Shooting finds a bound level by guessing an energy $E$, integrating the Schrödinger equation outwards and watching the tail. Here the well is a Morse potential of depth $D_e$ with harmonic wavenumber $w=D_e$, whose exact ground level is $E_0=0.4375\,D_e$. Different trial energies must give different tails, yet in (a) and (b) all the curves coincide. The legends therefore can't all be right. Which energy was really integrated?

The node tells. A solution that first vanishes at $y=Y$ is also the ground state of the same well closed by a hard wall at $Y$. Panel (c) gives the energy of that state, from a separate diagonalization, so its blue line converts a node position into an energy error.

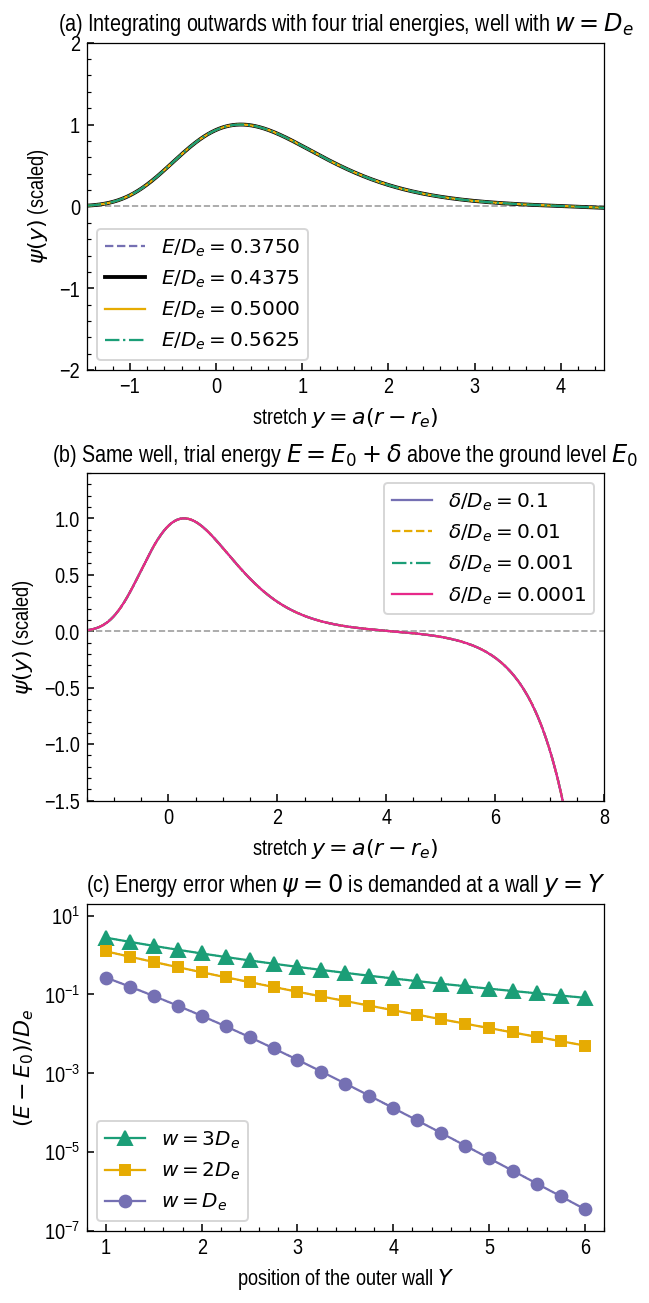

**Readings**

- Node in (b), where the curve crosses the dashed line: $Y=4.1\pm0.3$. The crossing is shallow, hence the wide margin.
- Blue line in (c): about $1.3\times10^{-4}$ at $Y=4$ and $4\times10^{-7}$ at $Y=6$.

**Estimate**

The blue line falls at a logarithmic rate of

$$\frac{1}{2}\ln\frac{1.3\times10^{-4}}{4\times10^{-7}}\approx2.9$$

per unit of $Y$. At the node,

$$\frac{E-E_0}{D_e}\approx1.3\times10^{-4}\,e^{-2.9\times0.1}\approx1.0\times10^{-4}.$$

The margin of 0.3 in $Y$ becomes a factor $e^{0.87}\approx2.4$ either way, so the error lies between about $0.4\times10^{-4}$ and $2.4\times10^{-4}$. The integrated energy is $E\approx0.4376\,D_e$, uncertain by about one unit in the last digit. Only one legend entry in (b) fits, and none in (a). To see where the $\delta/D_e=0.1$ curve should have had its node, follow the blue line in (c) up to $10^{-1}$ and read off $Y$.

The same slope sets the price of accuracy: each further decimal digit in $E_0$ needs the wall moved out by $\ln10/2.9\approx0.8$. For the larger $w/D_e$ in (c), the flatter lines make each digit dearer, because the bound state's tail reaches further out.